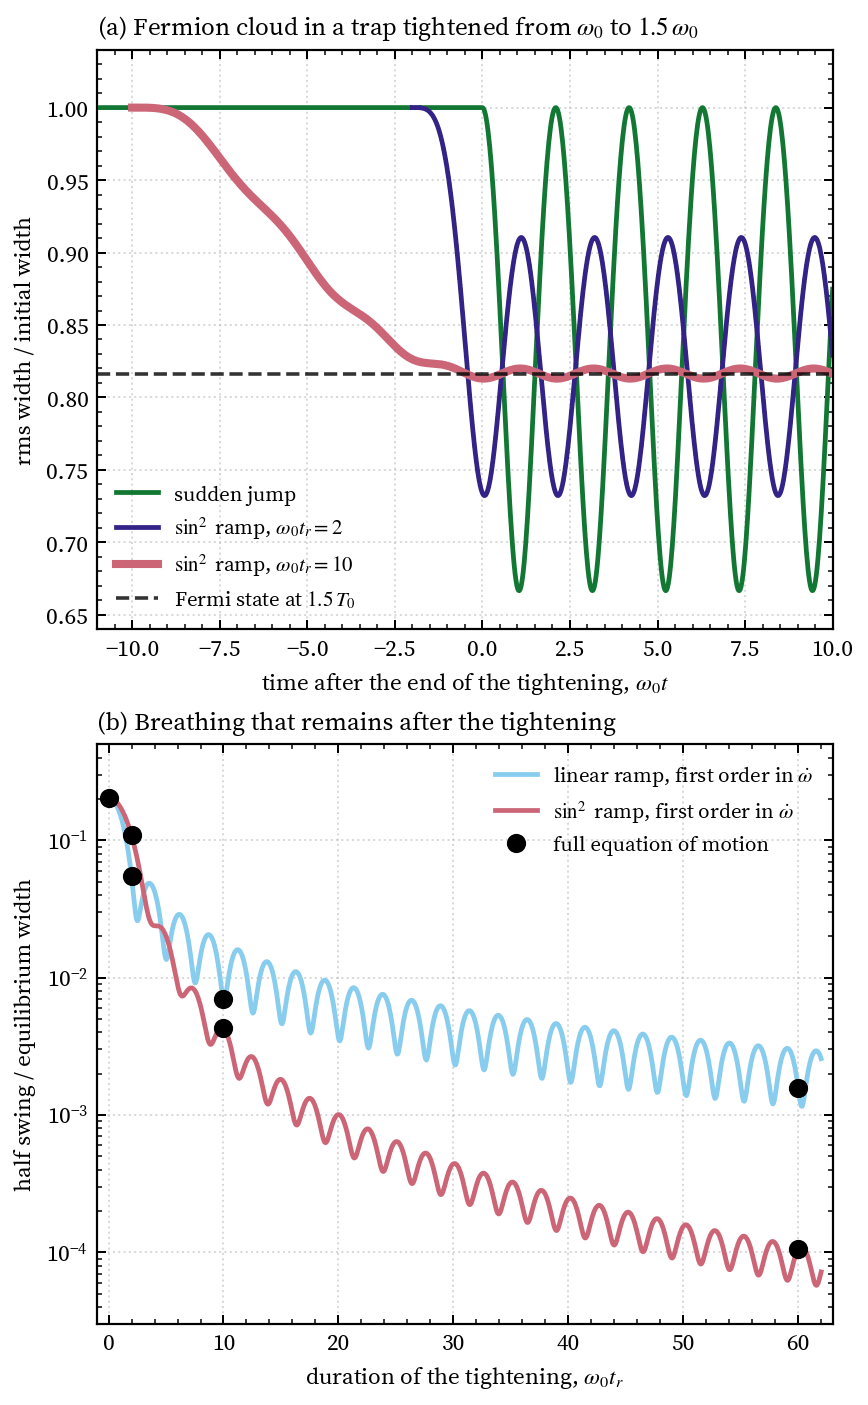

**Figure 1.** Breathing of a cloud of non-interacting fermions in a harmonic trap whose frequency rises from $\omega_0$ to $1.5\,\omega_0$ in a time $t_r$. The cloud starts in thermal equilibrium at temperature $T_0$. (a) Root-mean-square width during and after the tightening; the dashed line marks equilibrium in the final trap at $1.5\,T_0$. (b) Half the peak-to-peak swing that remains, divided by the equilibrium width, for two ramp shapes. Lines: first order in the rate of frequency change, $\dot\omega$. Dots: full equation of motion.

Breathing is a large effect only when the tightening is fast. After a sudden jump, the green curve in (a) swings between 1.00 and about 0.67, so its half swing is $0.165/0.82\approx0.20$ of the equilibrium width, the leftmost dot in (b). If 1% is tolerable, the $10^{-2}$ gridline in (b) sets the required duration: the linear ramp needs nearly three times as long as the $\sin^2$ ramp before all its later crests stay below that line. The energy cost is smaller still. With $a$ the half swing plotted in (b), breathing raises the energy above that of the dashed-line state by a fraction $2a^2$: about 8% for the jump, but only 0.02% at $a=0.01$.

The shape of the ramp matters most when the tightening is slow. From $\omega_0t_r\approx20$ to 60, the crests of the light-blue curve fall about threefold and those of the salmon curve about ninefold, as expected for $1/t_r$ and $1/t_r^2$. The linear ramp starts and stops with a jump in $\dot\omega$, which excites breathing; the $\sin^2$ ramp has $\dot\omega=0$ at both ends, which removes this leading contribution. For very short ramps the advantage is reversed: of the two dots at $\omega_0t_r=2$, the lower belongs to the linear ramp.